A silicon-like transistor channel at 350 K carries a known current $I$, and we want its electron density $N_s$. The mobility $\mu$ itself depends on $N_s$, so the program guesses a density, computes $\mu$ from empirical scattering laws, and sets the new $N_s \propto I/\mu$. It repeats this until old and new agree, where the dark red curve meets the dashed line.

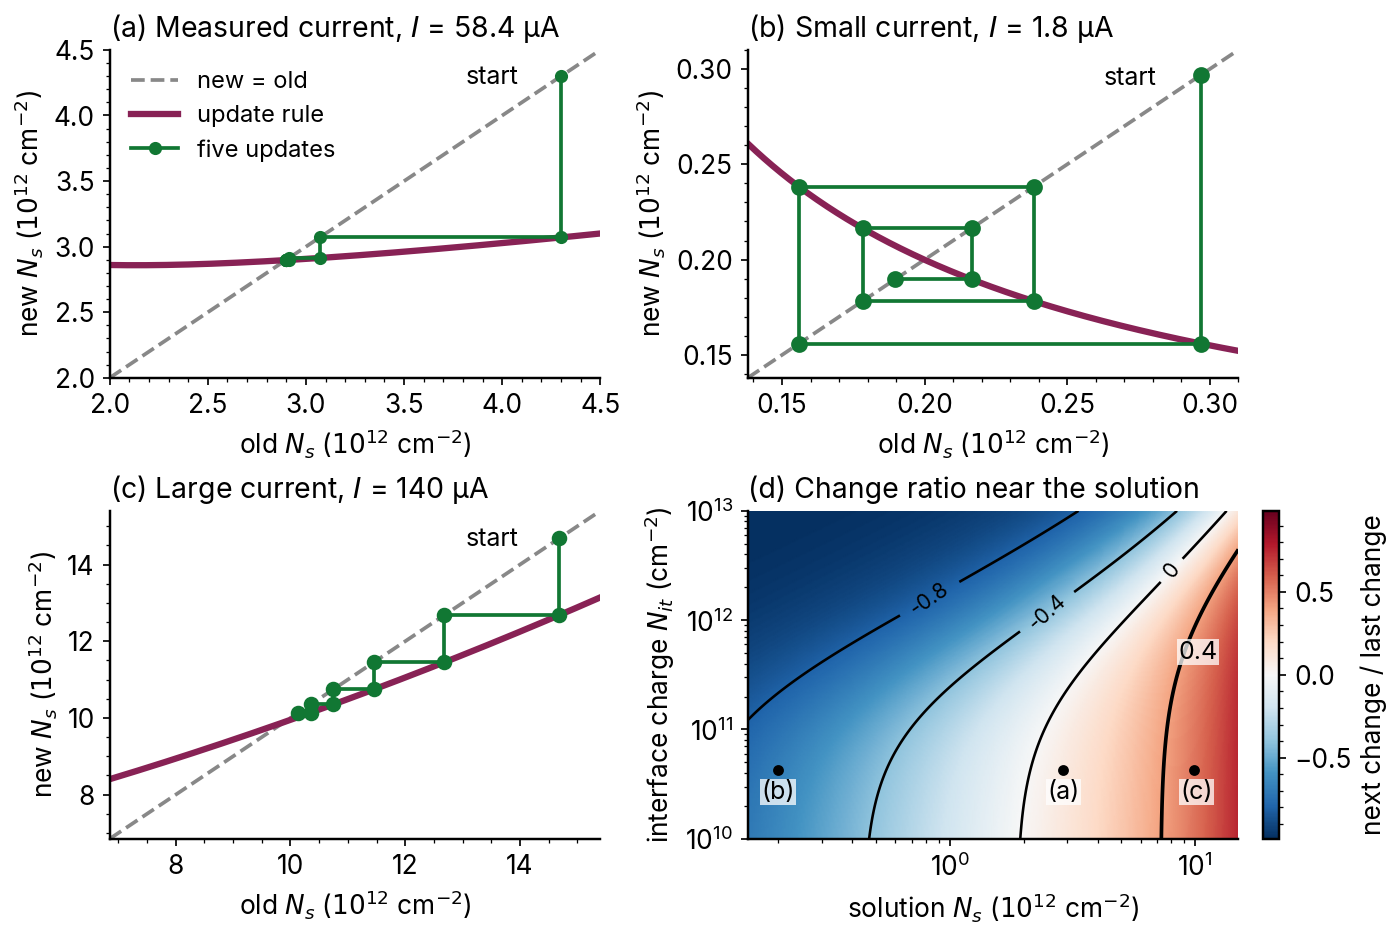

**Prediction: more interface charge will speed up (c) and nearly stall (b).**

In panel (d), go straight up from point (c) to the contour marked 0, and read off the interface charge $N_{it}$ there. Give all the devices this charge, and readjust each current so that its solution $N_s$ stays where it is. Keep the starting guesses too.

The ratio in (d) is the slope of the update curve at the crossing. In (c) the red curve should therefore become flat there. Added charge scatters electrons, but a denser channel screens it better. This gain in mobility now balances the loss from the stronger field, which presses electrons against the interface. With zero slope, the leading error after an update goes as the square of the previous one. The green staircase should shrink to one long drop, ending slightly above the solution, and a second update that practically lands on it.

Now move from (b) up to the same height. The colour there is close to $-1$: interface scattering dominates, so $\mu$ is nearly proportional to $N_s$, and the update is nearly $N_s \to N_*^2/N_s$, with $N_*$ the solution. Starting from 0.30, it gives $0.20^2/0.30 \approx 0.13$, then almost 0.30 again (in $10^{12}\ \mathrm{cm^{-2}}$). The inward spiral should become an almost closed rectangle.

One setting would rescue (b): accept the average of old and new. This turns a ratio $r$ into $(1+r)/2$, which is nearly 0 for the altered (b). For the altered (c) it would be 0.5, spoiling the fast convergence.

Timing: the run behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
